A soft polyurethane pad pressed on a gallium nitride wafer touches it only at scattered peaks, so the local pressure there is far above the nominal pressure $p_0$ (force divided by nominal area). The curves below come from Persson's theory of elastic rough contact. They show how much of the nominal area carries each local pressure $\sigma$. The dashed pad's load and rms surface slope $g$ are given; the labels of the other two have been withheld.

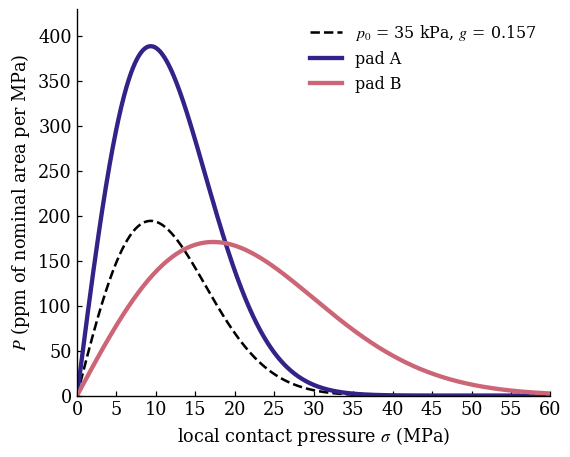

**Problem.** All three pads have the same contact modulus $E^*$, the combined elastic stiffness of pad and wafer.

(a) Find the load on pad A.
(b) Find the slope of pad B and the load on it.
(c) Test the result against a feature of the figure not used so far.
(d) Which answers survive if pad B's modulus is unknown?

**Solution**

**The working formula.** In the theory, roughness spreads the local pressure like a diffusing particle that starts at $p_0$ and is removed when it reaches zero, where contact is lost. The solution is a Gaussian centred at $p_0$ minus its mirror image at $-p_0$. When $p_0$ is much smaller than the spread $\sqrt V$, this difference becomes

$$P(\sigma)\simeq\frac{2p_0}{\sqrt{2\pi}\,V^{3/2}}\;\sigma\,e^{-\sigma^2/2V},\qquad \sqrt V=\tfrac12E^*g .$$

(Multiply by $10^6$ for the ppm of the axis.) Setting the derivative to zero puts the maximum at $\sigma_m=\sqrt V$, with height $P_m\propto p_0/V$. Hence

$$g=\frac{2\sigma_m}{E^*},\qquad p_0\propto P_m\,\sigma_m^2 .$$

The position of the maximum gives the slope, and position and height together give the load. The dashed curve supplies the calibration, so no constants are needed.

**(a)** The dark blue maximum stands directly above the dashed one. Pad A therefore has the same slope, 0.157, and its load follows from the heights alone. Read both maxima on the vertical axis: their ratio multiplies 35 kPa and gives 70 kPa. The extra load has created more contact, but has not moved the most common contact pressure.

**(b)** The dashed maximum lies near 9.3 MPa and the salmon one near 17.3 MPa, a ratio of 1.86. The slope of pad B is

$$g_B=1.86\times0.157=0.29 .$$

For the load, compare the heights of the same two maxima. The salmon one reaches about 0.88 of the dashed one, so

$$p_B=35\ \text{kPa}\times0.88\times1.86^2\approx107\ \text{kPa}.$$

The position enters squared: misplacing the dashed maximum by 0.5 MPa changes this load by about 11%. A fair statement is 0.11 MPa.

The curve with the lowest maximum thus belongs to the most heavily loaded pad. The area under a curve is the contact fraction, and it scales as height times width. For pad B it is $0.88\times1.86\approx1.64$ times the dashed value, while for pad A it is twice that value. Pad B carries about one and a half times pad A's load on less contact area, because each piece of contact bears, on average, 1.86 times the pressure.

**(c)** So far only the maxima have been used. The point where the dark blue and salmon curves cross tests the flanks as well. Equating the two expressions for $P$ gives

$$\sigma_\times^2=\frac{2\ln\!\left[\dfrac{p_A}{p_B}\left(\dfrac{\sigma_{m,B}}{\sigma_{m,A}}\right)^{3}\right]}{\dfrac1{\sigma_{m,A}^2}-\dfrac1{\sigma_{m,B}^2}} .$$

With $p_A/p_B=70/107$ and the positions above, the logarithm is 1.437 and the denominator is $0.00822\ \text{MPa}^{-2}$. The predicted crossing is at

$$\sigma_\times=\sqrt{\frac{2\times1.437}{0.00822}}\approx18.7\ \text{MPa}.$$

Now find the crossing in the figure, a little to the right of the salmon maximum, and drop a line to the pressure axis. Pad A's curve is already falling steeply there, so the agreement checks the shape of its flank.

**(d)** The load survives; the slope does not. The maximum fixes only the product $E^*g$. A pad with the dashed curve's slope of 0.157 but a contact modulus 1.86 times larger would, at pad B's load, trace the same salmon curve. Rougher and stiffer cannot be told apart here. The load needs no modulus, since force balance requires

$$p_0=\int_0^\infty\sigma P\,d\sigma ,$$

which involves only what is plotted.

This difference matters for a measured pressure map. Direct numerical solutions of the elastic problem give lower local pressures than Persson's theory at such light loads, and up to about twice the contact area. A slope obtained from the position of a measured maximum would inherit that error. The load integral would not, provided that the map resolves all the contact pressures.